Dear colleague,

For your PbSe film, 8 nm thick in a wide-gap matrix, I shall work out the levels of a model: a Dirac particle on a line, held between two walls at which its mass becomes infinite. I derive the wall condition and the level equation twice. The first route solves the problem with a finite mass outside and lets that mass grow. The second uses no outside region and builds the walls from probability conservation, symmetry and the requirement that a single wall bind no state in the gap. After putting in numbers, I set out what each route assumes.

\section*{The model and the result}

The film occupies $0<x<L$. I treat a single particle in a continuum, moving along the film normal with zero in-plane momentum, and take the Hamiltonian
\begin{equation}
H=-i\hbar v\,\sigma_x\frac{d}{dx}+\Delta\,\sigma_z ,\qquad
\psi=\begin{pmatrix}u\\ w\end{pmatrix},
\label{ham}
\end{equation}
with the Pauli matrices
\begin{equation}
\sigma_x=\begin{pmatrix}0&1\\1&0\end{pmatrix},\quad
\sigma_y=\begin{pmatrix}0&-i\\ i&0\end{pmatrix},\quad
\sigma_z=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.
\end{equation}
The velocity $v>0$ takes the place of the speed of light $c$. Energies are measured from the middle of the gap, and $\Delta=mv^2\ge0$ is half the gap. The mass defines the length $\ell=\hbar/(mv)=\hbar v/\Delta$. A potential proportional to $\sigma_z$ is called scalar: it adds to the mass and moves the two band edges in opposite directions. A potential proportional to the unit matrix moves them together.

With a prime for $d/dx$, the equation $H\psi=E\psi$ reads
\begin{equation}
-i\hbar v\,w'=(E-\Delta)\,u,\qquad -i\hbar v\,u'=(E+\Delta)\,w .
\label{comp}
\end{equation}
The time-dependent equation $i\hbar\,\partial_t\psi=H\psi$ gives $\partial_t\rho+\partial_x j=0$, where
\begin{equation}
\rho=\psi^\dagger\psi,\qquad j=v\,\psi^\dagger\sigma_x\psi=2v\,\mathrm{Re}\,(u^*w).
\label{current}
\end{equation}
Since $\sigma_y$ anticommutes with $\sigma_x$ and $\sigma_z$, it turns a solution of energy $E$ into a solution of energy $-E$, for any mass profile. For a real wave number $k>0$, Eq.~\eqref{comp} gives $E^2=\Delta^2+\hbar^2v^2k^2$, so I can define an angle $\delta$ by
\begin{equation}
\hbar vk=|E|\sin\delta,\qquad \Delta=|E|\cos\delta,\qquad 0<\delta\le\frac{\pi}{2}.
\label{delta}
\end{equation}
Thus $\tan\delta=k\ell$.

The result to be proved has two parts. At infinite scalar walls the ratio of lower to upper component is
\begin{equation}
\frac{w(0)}{u(0)}=-i,\qquad \frac{w(L)}{u(L)}=+i ,
\label{wall}
\end{equation}
so that no current crosses either wall. The levels are
\begin{equation}
\tan kL=-\frac{\hbar k}{mv},\qquad E=\pm\sqrt{\Delta^2+\hbar^2v^2k^2},\qquad k>0 .
\label{result}
\end{equation}
For $m=0$ the first of these equations is to be read as $\cos kL=0$.

\section*{First route: matching to a finite wall}

Let the matrix fill $x<0$ and $x>L$. It obeys Eq.~\eqref{ham} with the same $v$ and the same midgap energy, but with $\Delta$ replaced by a larger half gap $\Delta_b$. Integrate Eq.~\eqref{comp} over a short interval containing an interface. The right-hand sides are bounded, so their integrals vanish as the interval shrinks, and both $u$ and $w$ are continuous.

A bound state has $|E|<\Delta_b$ and decays into the matrix, as $e^{\kappa x}$ on the left and $e^{-\kappa x}$ on the right, with $\hbar v\kappa=\sqrt{\Delta_b^2-E^2}$. In the matrix the second of Eqs.~\eqref{comp} gives $w=-i\hbar v\,u'/(E+\Delta_b)$. Continuity hands this ratio to the film:
\begin{equation}
\frac{w(0)}{u(0)}=-ir,\qquad \frac{w(L)}{u(L)}=+ir,\qquad
r=\frac{\hbar v\kappa}{\Delta_b+E}=\sqrt{\frac{\Delta_b-E}{\Delta_b+E}} .
\label{ratio}
\end{equation}
Both ratios are imaginary, so by Eq.~\eqref{current} the current vanishes at the interfaces already for a finite wall.

Now put $w=ig$. Inside the film
\begin{equation}
\hbar v\,u'=-(E+\Delta)\,g,\qquad \hbar v\,g'=(E-\Delta)\,u ,
\label{real}
\end{equation}
with $g=-ru$ at $x=0$ and $g=ru$ at $x=L$. Equations and boundary conditions are real, so $u$ and $g$ may be taken real. Also $u(0)\ne0$, because a solution of a first-order linear system that vanishes at one point vanishes everywhere.

I first exclude levels in the gap of the film. From Eq.~\eqref{real},
\begin{equation}
\hbar v\,(ug)'=(E-\Delta)\,u^2-(E+\Delta)\,g^2 .
\end{equation}
For $|E|\le\Delta$ the right-hand side is nowhere positive, so $ug$ cannot increase. Yet the boundary conditions require it to go from $-ru(0)^2<0$ to $ru(L)^2\ge0$. Hence every level has $|E|>\Delta$. The negative levels follow from the positive ones by applying $\sigma_y$, and it suffices to take $E>\Delta$.

The general real solution in the film is then
\begin{equation}
u=C\cos(kx-\theta),\qquad g=C\lambda\sin(kx-\theta),\qquad
\lambda=\frac{\hbar vk}{E+\Delta}=\sqrt{\frac{E-\Delta}{E+\Delta}} ,
\label{inside}
\end{equation}
with constants $C$ and $\theta$. The left wall requires $\lambda\tan\theta=r$, and I choose $\theta$ between $0$ and $\pi/2$, absorbing a sign in $C$. The right wall requires $\lambda\tan(kL-\theta)=r$, so $kL-\theta$ differs from $\theta$ by a multiple of $\pi$. Because $kL>0$ and $2\theta<\pi$, that multiple cannot be negative:
\begin{equation}
kL=(n-1)\pi+2\arctan\frac{r}{\lambda},\qquad n=1,2,3,\dots
\label{finite}
\end{equation}

This is the level equation for walls of finite height. As $E$ rises from $\Delta$ to $\Delta_b$, the wave number rises, $r$ falls to zero and $\lambda$ does not fall. The difference $kL-2\arctan(r/\lambda)$ therefore rises strictly, from a negative value to $k_bL$, where $\hbar vk_b=\sqrt{\Delta_b^2-\Delta^2}$. There is one level for each $n$ with $(n-1)\pi<k_bL$.

Now send $\Delta_b$ to infinity at fixed $n$, $L$ and $\Delta$. Level $n$ exists once $\Delta_b$ is large enough, and Eq.~\eqref{finite} keeps its wave number below $n\pi/L$. Its energy therefore stays bounded, $E/\Delta_b\to0$, and $r\to1$. The decay length $1/\kappa$ shrinks to zero, while the ratios \eqref{ratio} tend to $-i$ and $+i$. This proves Eq.~\eqref{wall}.

To finish, use Eq.~\eqref{delta} to write $\lambda=\sin\delta/(1+\cos\delta)=\tan(\delta/2)$. At $r=1$ this gives $\theta=\arctan(1/\lambda)=\pi/2-\delta/2$, and Eq.~\eqref{finite} becomes
\begin{equation}
kL+\delta=n\pi,\qquad n=1,2,3,\dots
\label{phase}
\end{equation}
Taking the tangent gives $\tan kL=-\tan\delta=-k\ell$, which is Eq.~\eqref{result}. The state \eqref{inside} becomes
\begin{equation}
u=C\sin\!\left(kx+\frac{\delta}{2}\right),\qquad
w=-iC\tan\frac{\delta}{2}\,\cos\!\left(kx+\frac{\delta}{2}\right).
\label{state1}
\end{equation}

\section*{Second route: walls from three premises}

Start again from Eq.~\eqref{ham}, now defined on the interval $0\le x\le L$ with nothing outside. I ask three things of the walls.

\begin{enumerate}
\item[(a)] Each wall imposes its own homogeneous linear condition on the value of $\psi$ there, independent of $E$ and $\Delta$. These conditions conserve the probability in the film and admit stationary states.
\item[(b)] Each wall respects the symmetry between positive and negative energies: if it allows a spinor $\psi$, it allows $\sigma_y\psi$.
\item[(c)] For $\Delta>0$, a single wall bounding a half-line binds no state in the gap $|E|<\Delta$.
\end{enumerate}

The probability in the film changes at the rate $j(0)-j(L)$. Since the two conditions are separate, a wave function may vanish at one wall and take any allowed value at the other. Premise (a) thus requires $j=0$ at each wall by itself.

The spinors allowed at a wall form a linear subspace. It cannot contain all spinors, because $u=w=1$ carries a current. It cannot consist of zero alone, because the first-order equations \eqref{comp} would then force every stationary state to vanish throughout the film. So it consists of the multiples of one spinor with $\mathrm{Re}\,(u^*w)=0$, which can be written
\begin{equation}
\chi(\beta)=\begin{pmatrix}\cos\beta\\ i\sin\beta\end{pmatrix},\qquad
\sigma_y\,\chi(\beta)=\begin{pmatrix}\sin\beta\\ i\cos\beta\end{pmatrix},
\label{family}
\end{equation}
with a real angle $\beta$ defined modulo $\pi$. Zero current thus leaves one free angle for each wall.

Premise (b) requires the two spinors in Eq.~\eqref{family} to be parallel. Their determinant is $i(\cos^2\beta-\sin^2\beta)$, so $\beta=\pm\pi/4$. Each wall must select one of the orthonormal eigenvectors of $\sigma_y$,
\begin{equation}
\chi_\pm=\frac{1}{\sqrt2}\begin{pmatrix}1\\ \pm i\end{pmatrix},\qquad
\sigma_y\chi_\pm=\pm\chi_\pm .
\end{equation}

To decide which, expand $\psi=f_+\chi_++f_-\chi_-$. Using $\sigma_z\chi_\pm=\chi_\mp$ and $\sigma_x\chi_\pm=\pm i\chi_\mp$, the eigenvalue equation becomes
\begin{equation}
\hbar v\,f_+'+\Delta f_+=E f_- ,\qquad -\hbar v\,f_-'+\Delta f_-=E f_+ .
\label{pair}
\end{equation}
Applying $-\hbar v\,d/dx+\Delta$ to the first equation and using the second gives
\begin{equation}
-\hbar^2v^2 f_+''=(E^2-\Delta^2)\,f_+ .
\label{square}
\end{equation}

Consider a single wall at $x=0$, with the film extending over $x>0$ and $\Delta>0$. If the wall selects $\chi_+$, its condition is $f_-(0)=0$. Then $f_+=e^{-x/\ell}$, $f_-=0$ is a normalisable solution with $E=0$, which premise (c) forbids.

If the wall selects $\chi_-$, its condition is $f_+(0)=0$. For $|E|<\Delta$ the decaying solution of Eq.~\eqref{square} is a single exponential, which has no zero, so $f_+$ vanishes identically. The second of Eqs.~\eqref{pair} then leaves $f_-\propto e^{x/\ell}$, which is not normalisable. This wall binds nothing in the gap and satisfies (c).

The reflection $x\to L-x$ exchanges the roles of $f_+$ and $f_-$ in Eq.~\eqref{pair}, so the right wall must select $\chi_+$. The two conditions are
\begin{equation}
f_+(0)=0,\qquad f_-(L)=0 .
\label{bc}
\end{equation}
They say that $\psi(0)$ is a multiple of $\chi_-$ and $\psi(L)$ a multiple of $\chi_+$, which is Eq.~\eqref{wall}. By premise (a) they hold for $\Delta=0$ as well.

The spectrum now follows from a problem for one scalar function. Inserting $f_-(L)=0$ in the first of Eqs.~\eqref{pair}, I have to solve Eq.~\eqref{square} with
\begin{equation}
f_+(0)=0,\qquad \hbar v\,f_+'(L)+\Delta f_+(L)=0 .
\label{robin}
\end{equation}
No state is lost in this reduction: if $f_+$ vanished identically, $f_-$ would obey a homogeneous first-order equation with $f_-(L)=0$ and would vanish too. Multiply Eq.~\eqref{square} by $f_+^*$, integrate by parts and use Eq.~\eqref{robin}:
\begin{equation}
(E^2-\Delta^2)\int_0^L|f_+|^2dx=\hbar^2v^2\int_0^L|f_+'|^2dx+\hbar v\Delta\,|f_+(L)|^2 .
\end{equation}
The right-hand side is positive, since a nonzero function that starts from zero is not constant. Hence $E^2>\Delta^2$, the wave number is real, and $f_+\propto\sin kx$. The condition at $L$ reads
\begin{equation}
\hbar vk\cos kL+\Delta\sin kL=0 .
\label{second}
\end{equation}
This is Eq.~\eqref{result} again, including the case $m=0$. By Eq.~\eqref{delta} its left side equals $|E|\sin(kL+\delta)$, so its roots with $k>0$ are those of Eq.~\eqref{phase}.

For each root and either sign of $E$, the first of Eqs.~\eqref{pair} supplies $f_-$, and the normalised state is
\begin{equation}
\psi=\frac{1}{\sqrt{L_*}}\left[\sin(kx)\,\chi_++\mathrm{sgn}(E)\,\sin(kx+\delta)\,\chi_-\right].
\label{state2}
\end{equation}
To find $L_*$, note that $\sin^2(kx+\delta)=\sin^2[k(L-x)]$ by Eq.~\eqref{phase}. The two squared sines therefore have the same integral, $L/2+\sin(2\delta)/(4k)$. The normalisation length and the density $\rho_w$ at either wall are
\begin{equation}
L_*=L+\frac{\hbar v\Delta}{E^2},\qquad \rho_w=\frac{\sin^2\delta}{L_*} .
\label{norm}
\end{equation}
The density at a wall is thus nonzero although the current vanishes there. For $E>0$, forming $u=(f_++f_-)/\sqrt2$ and $w=i(f_+-f_-)/\sqrt2$ from Eq.~\eqref{state2} reproduces Eq.~\eqref{state1}. The routes agree on the states as well as on the levels.

\section*{Limits and numbers for the film}

The left side of Eq.~\eqref{phase} increases strictly with $k$, and $0<\delta\le\pi/2$. Each $n$ therefore has one root, with
\begin{equation}
\left(n-\tfrac12\right)\frac{\pi}{L}\le k_n<\frac{n\pi}{L}.
\end{equation}
The two ends of this interval are the two limits. In the non-relativistic limit, $n\pi\ell/L\ll1$, expanding $\delta=\arctan k\ell$ to first order gives
\begin{equation}
k_n\simeq\frac{n\pi}{L+\ell}\;\longrightarrow\;\frac{n\pi}{L},\qquad
E_n-\Delta\simeq\frac{\hbar^2\pi^2n^2}{2mL^2}.
\label{nr}
\end{equation}
Here $\delta\to0$, so in Eq.~\eqref{state1} the lower component disappears and $u\to C\sin kx$. This is the Schr\"odinger box, whose wave function vanishes at both walls. For $m=0$ we have $\delta=\pi/2$, and
\begin{equation}
k_n=\left(n-\tfrac12\right)\frac{\pi}{L},\qquad E_n=\hbar vk_n .
\end{equation}
If you count from $n'=n-1=0$, this is $k=(n'+\tfrac12)\pi/L$. In both formulas, and below, $E_n$ denotes the positive level.

The dependence on thickness follows by differentiating Eq.~\eqref{phase}. Since $d\delta/dk=\hbar v\Delta/E^2$, we get $dk/dL=-k/L_*$ and
\begin{equation}
\frac{dE_n}{dL}=-\frac{\hbar^2v^2k_n^2}{E_nL_*}=-E_n\,\rho_w .
\label{slope}
\end{equation}

The leading effect of a finite wall follows from Eq.~\eqref{finite}. To first order $r=1-E/\Delta_b$, and the derivative of $2\arctan(r/\lambda)$ with respect to $r$ at $r=1$ is $2\lambda/(1+\lambda^2)=\sin\delta$. The right side of Eq.~\eqref{phase} is therefore lowered by $(E/\Delta_b)\sin\delta=\hbar vk/\Delta_b$. To this order the film acts as a bag thicker by $\hbar v/\Delta_b$:
\begin{equation}
k\left(L+\frac{\hbar v}{\Delta_b}\right)+\delta\simeq n\pi,\qquad
E_n(\Delta_b)\simeq E_n\left(1-\rho_w\frac{\hbar v}{\Delta_b}\right).
\label{first}
\end{equation}

Your thickness is 13.1 times the PbSe lattice constant of 6.124 \AA\ (compiled value, arXiv:1512.09373); I represent that slab by the continuum of Eq.~\eqref{ham}. I assume a half gap $\Delta=$ 0.15 eV, a velocity $v=$ 500000 m/s and, for the finite wall, $\Delta_b=$ 2 eV. These are round model parameters, and the energies that follow belong to the model and are not data for PbSe. They give a mass of 0.106 electron masses and $\ell=$ 2.19 nm. The last four columns of the table list the confinement energy $E_n-\Delta$ in meV.

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $k_nL/\pi$ & infinite wall & finite wall & first order & Schr\"odinger box\\
 & Eq.~\eqref{phase} & Eq.~\eqref{result} & Eq.~\eqref{finite} & Eq.~\eqref{first} & Eq.~\eqref{nr}\\
\hline
1 & 0.807 & 32.7 & 31.6 & 31.6 & 55.7\\
2 & 1.691 & 115.1 & 111.6 & 111.7 & 222.7\\
3 & 2.632 & 221.8 & 215.5 & 215.7 & 501.1\\
\hline
\end{tabular}
\end{center}

The lowest level has $k_1\ell=$ 0.695, and the Schr\"odinger box overestimates its confinement energy by a factor of 1.70. With infinite walls the gap of the model film is $2E_1=$ 365 meV. By Eq.~\eqref{slope} it decreases with thickness at a rate of 12.6 meV per nm. Replacing the infinite walls by the assumed finite ones lowers that gap by 2.1 meV.

The plot below shows the confinement energy $E_1-\Delta$ against thickness at fixed $\Delta=$ 0.15 eV and $v=$ 500000 m/s, for infinite walls and for finite ones with $\Delta_b=$ 2 eV, together with the two limits. The infinite-wall level approaches the Schr\"odinger box for $L\gg\ell$ and bends toward the massless value $\pi\hbar v/2L$ as $L$ falls below $\ell$; your film lies in the crossover, where both limits are too high. The finite wall changes little at your thickness, but lowers the level more as the film becomes thinner.

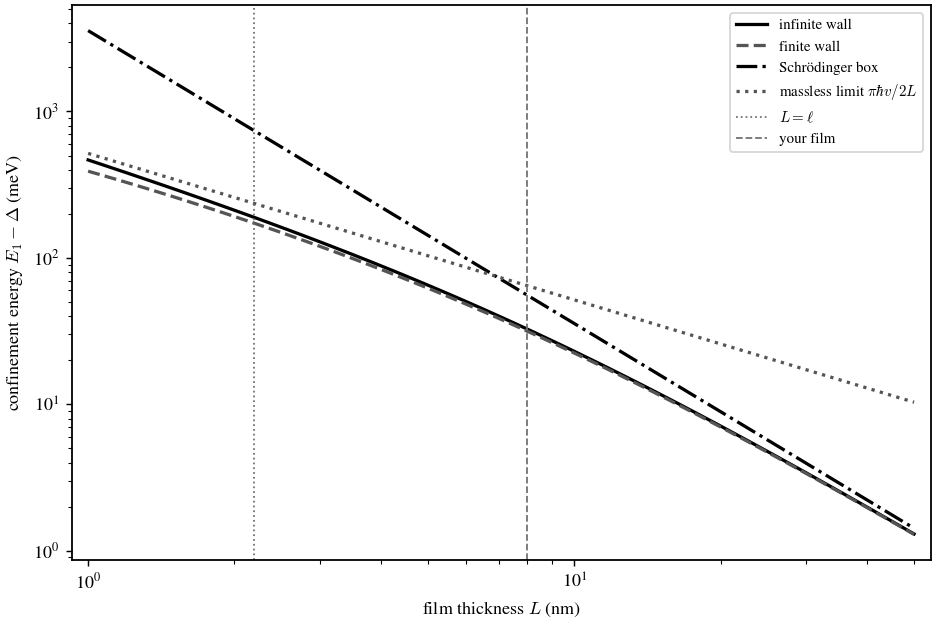

\section*{What each route assumes}

Both routes take Eq.~\eqref{ham} as given: one particle, two components, zero in-plane momentum, constant $v$, constant $\Delta\ge0$ and no further potential in the film. They differ in what they assume about the walls.

The first route assumes a definite matrix. It obeys the same two-component equation with the same velocity, meets the film at abrupt steps, shares its midgap energy, and has a mass of the same sign. The limit is taken at fixed level index, so that $E_n/\Delta_b\to0$. Zero current and the signs in Eq.~\eqref{wall} are consequences of these premises. Because $\Delta_b$ appears explicitly, this route also yields the finite-wall equations \eqref{finite} and \eqref{first}.

The second route assumes no equation for the matrix, no interface profile and no limiting process. It rests on premises (a), (b) and (c). The first gives zero current, the second narrows the ratio to $\pm i$, and the third fixes the sign at each wall. It applies to any wall with these three properties. Since it contains no barrier height, it gives no correction for a finite one.

You can see how the two sets of premises correspond by changing the matrix of the first route. Reverse the sign of its mass and let $\Delta_b\to-\infty$. Then $r=\hbar v\kappa/(\Delta_b+E)\to-1$, and the two ratios in Eq.~\eqref{wall} are interchanged. Such walls satisfy (a) and (b), but each of them, taken alone, binds the zero-energy state found above. Premise (c) thus corresponds to equal signs of the mass in film and matrix.

Alternatively, keep $\Delta_b>0$ and raise the midgap energy of the matrix by $V$, which replaces $E$ by $E-V$ in $\kappa$ and $r$. A fixed $V$ drops out as $\Delta_b\to\infty$. If the offset grows with the barrier, as $V=\eta\Delta_b$ with $|\eta|<1$, the limit is
\begin{equation}
r\longrightarrow\sqrt{\frac{1+\eta}{1-\eta}} .
\end{equation}
These walls are infinitely high and pass no current. They belong to the family \eqref{family}, with $\tan\beta=-r$ on the left and $\tan\beta=r$ on the right, but they violate (b) unless $\eta=0$. Their positive levels obey Eq.~\eqref{finite} with this $r$. Their negative levels obey it with $|E|$ for $E$ and $1/r$ for $r$, because $\sigma_y$ exchanges $u$ and $g$.

For an assumed $\eta=$ 0.5, the first positive level of the model film lies 38.1 meV above $\Delta$ and the first negative level 25.9 meV below $-\Delta$, against 32.7 meV for both with scalar walls. Premise (b) thus corresponds to $V/\Delta_b\to0$. To apply Eq.~\eqref{result} to your film is to assume that the matrix gap is wide compared with the level energy and also compared with the offset between the two gap centres.

With best wishes